\section*{The Gerasimov--Drell--Hearn integral of the electron and its response to changes}

\subsection*{The sum rule}

We set $\hbar=c=1$, use the metric $(+,-,-,-)$ and write $\alpha=q^2/4\pi$ for a target of charge $q$. The target has mass $M$, spin $\tfrac12$ and magnetic moment $\boldsymbol\mu=(q/M)(1+\kappa)\mathbf S$, which defines the anomalous moment $\kappa$. A photon of energy $\nu$ travels along the third axis and meets the target at rest. With parity and time-reversal invariance the forward amplitude is
\begin{equation}
T=f(\nu)\,\boldsymbol\epsilon'^{*}\cdot\boldsymbol\epsilon+2i\,g(\nu)\,\mathbf S\cdot(\boldsymbol\epsilon'^{*}\times\boldsymbol\epsilon),
\end{equation}
normalised so that the optical theorem reads $\mathrm{Im}\,T=\nu\sigma/4\pi$. For helicity $+1$ the polarisation is $\boldsymbol\epsilon=(1,i,0)/\sqrt2$, and $\boldsymbol\epsilon^*\times\boldsymbol\epsilon=(0,0,i)$. A target spin parallel (P) or antiparallel (A) to the photon spin therefore gives $T_P=f-g$ or $T_A=f+g$, and
\begin{equation}
\mathrm{Im}\,g(\nu)=-\frac{\nu}{8\pi}\,\Delta\sigma(\nu),\qquad \Delta\sigma=\sigma_P-\sigma_A .
\end{equation}

Three premises are needed. (i) The function $g/\nu$ is analytic in the upper half plane and obeys the crossing relation $g(-\nu^*)=-g(\nu)^*$. (ii) It tends to zero there as $|\nu|\to\infty$, so that no subtraction is required. (iii) It obeys the low-energy theorem of Low, Gell-Mann and Goldberger, $g/\nu\to-\alpha\kappa^2/2M^2$ for $\nu\to0$. By (i) and (ii), Cauchy's theorem gives
\begin{equation}\label{disp}
\frac{g(\nu)}{\nu}=\frac2\pi\int_0^\infty\frac{\mathrm{Im}\,g(\nu')\,d\nu'}{\nu'^2-\nu^2}
=-\frac1{4\pi^2}\int_0^\infty\frac{\nu'\,\Delta\sigma(\nu')\,d\nu'}{\nu'^2-\nu^2}.
\end{equation}
If $\Delta\sigma/\nu$ is absolutely integrable, we may let $\nu\to0$ along the imaginary axis under the integral. Premise (iii) then yields the Gerasimov--Drell--Hearn sum rule,
\begin{equation}\label{gdh}
I\equiv\int_0^\infty\frac{d\nu}{\nu}\,\Delta\sigma(\nu)=\frac{2\pi^2\alpha\kappa^2}{M^2}.
\end{equation}
For spin $S$, with P and A denoting $S_3=\pm S$, the low-energy theorem reads $(T_P-T_A)/\nu\to2S\alpha\kappa^2/M^2$, and the same steps give $I=4\pi^2S\alpha\kappa^2/M^2$.

If $\Delta\sigma/\nu^3$ is absolutely integrable as well, the next term of $g$ is $\gamma_0\nu^3$. Expansion of \eqref{disp} gives this forward spin polarisability as
\begin{equation}\label{gam}
\gamma_0=-\frac1{4\pi^2}\int_0^\infty\frac{d\nu}{\nu^3}\,\Delta\sigma(\nu).
\end{equation}
In perturbation theory these relations hold for each coefficient of the expansion that satisfies the premises.

\subsection*{The electron at order $\alpha^2$}

The anomalous moment of the electron begins with Schwinger's term $\kappa=\alpha/2\pi$. The right side of \eqref{gdh} thus begins at third order, with $\alpha^3/2M^2$, which is 0.0290 fm$^2$. The cross section begins at order $\alpha^2$ with tree-level Compton scattering, whose scale is
\begin{equation}
I_0=\frac{2\pi\alpha^2}{M^2}=49.9\ \mathrm{fm}^2 .
\end{equation}
The sum rule therefore requires the polarised tree integral to vanish.

To verify this, and to prepare one of the changes below, we include in the vertex a Pauli coupling $\kappa_0$. It is a tree-level anomalous moment and is zero for the electron. With $\hat a=\gamma^\mu a_\mu$ and $\bar uu=2M$, the two diagrams for $p+k\to p'+k'$ give
\begin{equation}\label{amp}
\mathcal M=\bar u(p')\left[\Gamma'\,\frac{\hat p+\hat k+M}{2p\cdot k}\,\Gamma-\Gamma\,\frac{\hat p-\hat k'+M}{2p\cdot k'}\,\Gamma'\right]u(p),
\end{equation}
\begin{equation}
\Gamma=\hat\epsilon\left(1-\frac{\kappa_0\hat k}{2M}\right),\qquad
\Gamma'=\gamma^\mu\epsilon'^{*}_\mu\left(1+\frac{\kappa_0\hat k'}{2M}\right).
\end{equation}
Let $\theta$ be the photon scattering angle in the rest frame of the target, and put $x=\nu/M$ and $z=\cos\theta$. The ratio $\rho$ of final to initial photon energy and the cross section are
\begin{equation}
\rho=\frac1{1+x(1-z)},\qquad \frac{d\sigma}{d\Omega}=\frac{\alpha^2\rho^2}{4M^2}\sum|\mathcal M|^2 .
\end{equation}
Denote by $w_\pm$ the difference, P minus A, of $\tfrac14|\mathcal M|^2$ summed over the final electron spin, for outgoing photon helicity $\pm1$. Multiplying out the Dirac matrices in \eqref{amp} gives, through first order in $\kappa_0$,
\begin{equation}
\begin{aligned}
w_+&=-\tfrac12x(1-z^2)\left\{1+\rho z+\kappa_0\,[2-\rho(1-z)]\right\},\\
w_-&=\tfrac12x(1-z)^2\left\{1-\rho z+\kappa_0\,[2+\rho(1-z)]\right\}.
\end{aligned}
\end{equation}
Their sum is $W_0+\kappa_0W_1$, so that
\begin{equation}\label{W}
\begin{gathered}
\Delta\sigma=I_0\int_{-1}^{1}dz\,\rho^2\,(W_0+\kappa_0W_1),\\
W_0=-x\,z(1-z)(1+\rho),\qquad W_1=x(1-z)\,[\rho(1-z)-2z].
\end{gathered}
\end{equation}

We integrate first over energy at fixed angle. Since $\int_0^\infty\rho^2dx=1/(1-z)$ and $\int_0^\infty\rho^3dx=1/[2(1-z)]$,
\begin{equation}\label{ang}
\int_0^\infty\frac{dx}{x}\,\rho^2W_0=-\frac32\,z,\qquad
\int_0^\infty\frac{dx}{x}\,\rho^2W_1=\frac{1-5z}{2}.
\end{equation}
Each term of $W_0$ and $W_1$ has a fixed sign at fixed $z$ and integrates to a bounded function of $z$, so the order of the integrations may be exchanged. The first result is odd in $z$. For $\kappa_0=0$ the two hemispheres cancel and $I=0$, as required.

Integrating instead over angle first, still at $\kappa_0=0$, gives $\Delta\sigma=I_0\,s(x)$ with
\begin{equation}\label{s}
s(x)=\frac1x\left[2+\frac{2x^2}{(1+2x)^2}-\left(1+\frac1x\right)\ln(1+2x)\right],
\end{equation}
whose limiting forms are
\begin{equation}\label{lim}
s=\frac43x-\frac{20}{3}x^2+O(x^3),\qquad
s\simeq-\frac{\ln2x-5/2}{x}\quad(x\to\infty).
\end{equation}
The function $x^2s/(1+x)$ starts from zero and has the derivative $4x^2(1-2x^2)/[(1+x)^2(1+2x)^3]$. It rises to one maximum and then falls to $-\infty$, so $s$ has a single positive zero. This lies at $x_0=1.25$, a photon energy of 0.639 MeV. Below it $\sigma_P$ exceeds $\sigma_A$, and above it the order is reversed. The running integral is
\begin{equation}\label{J}
J(X)=\int_0^X\frac{dx}{x}\,s(x)=\frac{1+2X}{2X^2}\ln(1+2X)-\frac1X-\frac1{1+2X}.
\end{equation}
It rises from zero to $J(x_0)=0.317$ and returns to zero at infinity, so it is positive for every finite $X>0$. The vanishing integral consists of two lobes of opposite sign, each of magnitude 15.8 fm$^2$.

Over what range of energies does the cancellation take place? The figure shows $s(x)$ and its running integral $J(x)$ at $\kappa_0=0$ on a logarithmic energy axis, on which the measure $dx/x$ is uniform and the two lobes of $s$ have equal areas. The positive lobe builds $J$ up to 0.317 at $x_0=1.25$, and the negative lobe brings it back towards zero only over several decades of energy.

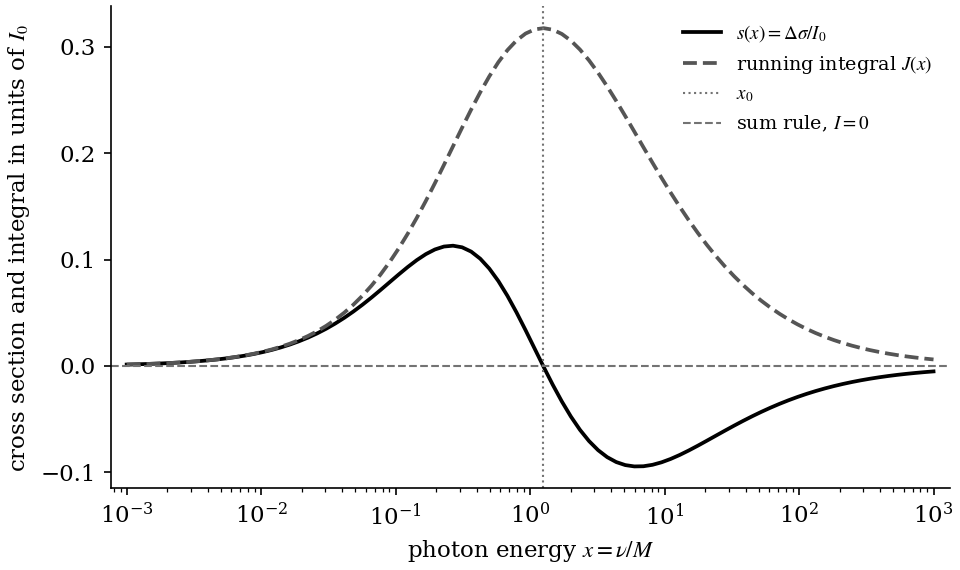

\subsection*{Question of response}

Start from the electron at order $\alpha^2$ and make one change at a time:
\begin{enumerate}
\item[(a)] multiply the mass by $\lambda$, or the charge by $Z$;
\item[(b)] stop the integral at $\nu=XM$;
\item[(c)] start the integral at $\nu=\xi M$;
\item[(d)] omit photons scattered into the forward cone $\theta<\theta_0$;
\item[(e)] switch on the Pauli coupling $\kappa_0$ and keep the term of $\Delta\sigma$ linear in it.
\end{enumerate}
What are the sign and size of the resulting integral? In (b), (c) and (d) the target is unchanged and part of a vanishing integral is removed, so the retained part $I_{\rm cut}$ equals minus the omitted part.

\paragraph{(a) Mass and charge.}
\emph{Reasoning.} For any mass and charge the right side of \eqref{gdh} remains of order $\alpha^3$, so the tree integral stays at zero. The mass is the sole energy scale, and the tree cross section is proportional to $q^4$. The sign change of $\Delta\sigma$ must therefore move in proportion to $M$, and both lobes must scale by $Z^4/\lambda^2$.

\emph{Calculation.} In \eqref{W} the mass and charge enter through $I_0$ and $x$. The new cross section is $(Z^4/\lambda^2)I_0\,s(\nu/\lambda M)$, where $I_0$ and $M$ keep their electron values, and the measure $d\nu/\nu$ is unaffected by rescaling. For $\lambda=2$ the zero moves up to 1.28 MeV and each lobe shrinks to 3.96 fm$^2$. For $Z=2$ the zero stays in place and each lobe grows to 253 fm$^2$. In both cases the lobes cancel. The positron, $Z=-1$, has the same $\Delta\sigma$ as the electron.

\paragraph{(b) An upper limit on the energy.}
\emph{Reasoning.} For $X>x_0$ the omitted tail is negative, so the retained part is positive. For large $X$ its size follows from the sum rule and the high-energy form in \eqref{lim}, without any knowledge of the cross section at low energy:
\begin{equation}
\frac{I_{\rm cut}}{I_0}\simeq\int_X^\infty\frac{\ln2x-5/2}{x^2}\,dx=\frac{\ln2X-3/2}{X}.
\end{equation}
For $X=100$, a limit of 51.1 MeV, this predicts $0.0380$.

\emph{Calculation.} Equation \eqref{J} gives $I_{\rm cut}/I_0=J(X)=0.0383$, so that $I_{\rm cut}$ is 1.91 fm$^2$. Because the tail decreases as slowly as $(\ln X)/X$, this limit still leaves 12 per cent of the positive lobe uncancelled.

\paragraph{(c) A lower limit on the energy.}
\emph{Reasoning.} For $\xi\ll1$ the omitted slice belongs to the positive lobe, where $s/x\simeq4/3$. The retained part is negative, $I_{\rm cut}/I_0\simeq-4\xi/3$. For $\xi=0.01$, a limit of 5.11 keV, the prediction is $-0.0133$.

The integral \eqref{gam} responds differently to the same limit, because its weight $\nu^{-3}$ favours the positive lobe. Its truncated form is
\begin{equation}
\gamma_0(\xi)=-\frac{\alpha^2}{2\pi M^4}\,K(\xi),\qquad K(\xi)=\int_\xi^\infty\frac{dx}{x^3}\,s(x).
\end{equation}
The first term of \eqref{lim} predicts $K\simeq4/(3\xi)=133$. Hence $\gamma_0(\xi)$ is negative and should roughly double when $\xi$ is halved.

\emph{Calculation.} Equation \eqref{J} gives $I_{\rm cut}/I_0=-J(\xi)=-0.0130$. Numerical integration of \eqref{s} gives $K=111$, below the leading estimate, in agreement with the sign of the term $\tfrac{20}{3}\ln\xi$ that comes from the second term of \eqref{lim}. Halving $\xi$ multiplies $K$ by 2.16. As $\xi\to0$, $I_{\rm cut}$ tends to zero while $\gamma_0(\xi)$ diverges as $-2\alpha^2/(3\pi M^4\xi)$. At this order the free electron meets the integrability condition of \eqref{gdh} but violates that of \eqref{gam}, which assigns it no finite $\gamma_0$.

\paragraph{(d) A forward cone left out.}
\emph{Reasoning.} By \eqref{W}, $W_0$ is negative throughout the forward hemisphere, so omitting a forward cone leaves a positive integral. At small angles the integrand $\rho^2W_0/x$ is about $-\theta^2$ until recoil suppresses it at $x\sim2/\theta^2$. The energy integral is then roughly $-2$, however small the angle. The cone covers an interval $\theta_0^2/2$ of $z$, so $I_{\rm cut}/I_0$ should be of order $+\theta_0^2$. For $\theta_0=0.3$ rad this estimate is $0.090$.

\emph{Calculation.} The first result of \eqref{ang} gives
\begin{equation}
\frac{I_{\rm cut}}{I_0}=-\frac32\int_{-1}^{\cos\theta_0}z\,dz=\frac34\sin^2\theta_0 .
\end{equation}
This confirms the sign and the power of $\theta_0$ and fixes the coefficient. For the chosen cone the value is $0.0655$, so that $I_{\rm cut}$ is 3.27 fm$^2$. The largest effect, $3/4$, arises when the whole forward hemisphere is omitted. It exceeds the lobe $J(x_0)$, because in $s(x)$ the two hemispheres have already partly cancelled at each energy.

\paragraph{(e) A Pauli coupling.}
\emph{Reasoning.} The total anomalous moment is now $\kappa=\kappa_0+\alpha/2\pi$, up to terms of order $\alpha\kappa_0$ and $\alpha^2$. The right side of \eqref{gdh} becomes
\begin{equation}\label{cross}
\frac{2\pi^2\alpha\kappa^2}{M^2}=\frac{2\pi^2\alpha\kappa_0^2}{M^2}+\kappa_0I_0+O(\alpha^2\kappa_0^2,\alpha^3).
\end{equation}
The first term is of order $\alpha$ and can have no counterpart in a cross section that begins at order $\alpha^2$. To see which premise it violates, evaluate \eqref{amp} in the forward direction without expanding in $\kappa_0$. The result is $\mathcal M=2\mp\kappa_0^2x$ for P and A. With $T=-\alpha\mathcal M/2M$, this gives $f=-\alpha/M$ and $g/\nu=-\alpha\kappa_0^2/2M^2$ at every energy. The coefficient of $\alpha\kappa_0^2$ thus obeys (iii) but not (ii), and the sum rule does not apply to it.

For the coefficient of $\alpha^2\kappa_0$ we adopt (ii) as a premise. The second term of \eqref{cross} then predicts that the term of the tree integral linear in $\kappa_0$ is $\kappa_0I_0$. Although the right side of \eqref{gdh} is a square, this term has the sign of $\kappa_0$, since it is the cross term between $\kappa_0$ and Schwinger's moment.

\emph{Calculation.} The second result of \eqref{ang} gives
\begin{equation}\label{slope}
\left.\frac{\partial I}{\partial\kappa_0}\right|_{\kappa_0=0}\equiv\int_0^\infty\frac{d\nu}{\nu}\left.\frac{\partial\Delta\sigma}{\partial\kappa_0}\right|_{\kappa_0=0}=I_0\int_{-1}^1\frac{1-5z}{2}\,dz=I_0 ,
\end{equation}
as predicted. For a model electron with an assumed coupling $\kappa_0=\pm0.01$, the term of the integral linear in $\kappa_0$ is $\pm0.499$ fm$^2$.

No loop integral entered \eqref{slope}, so the argument can be reversed. If the one-loop moment is an unknown $a$, the cross term in \eqref{gdh} is $4\pi^2\alpha a\kappa_0/M^2$. Equating it to $\kappa_0I_0$ gives $a=\alpha/2\pi$, which is 0.00116. Under premise (ii), the linear response of a tree cross section determines the one-loop anomalous moment.

\subsection*{The responses compared}

The table gives the integral at order $\alpha^2$ in units of the electron's $I_0$. The last row is the term linear in $\kappa_0$.

\begin{center}
\begin{tabular}{llll}
\hline
Change & Sign & Reasoning & Calculation\\
\hline
(a) $M\to\lambda M$ or $q\to Zq$ & no shift & $0$ & $0$\\
(b) $\nu<100\,M$ & positive & $0.0380$ & $0.0383$\\
(c) $\nu>0.01\,M$ & negative & $-0.0133$ & $-0.0130$\\
(d) $\theta>0.3$ rad & positive & of order $0.090$ & $0.0655$\\
(e) $\kappa_0=\pm0.01$ & that of $\kappa_0$ & $\pm0.010$ & $\pm0.010$\\
\hline
\end{tabular}
\end{center}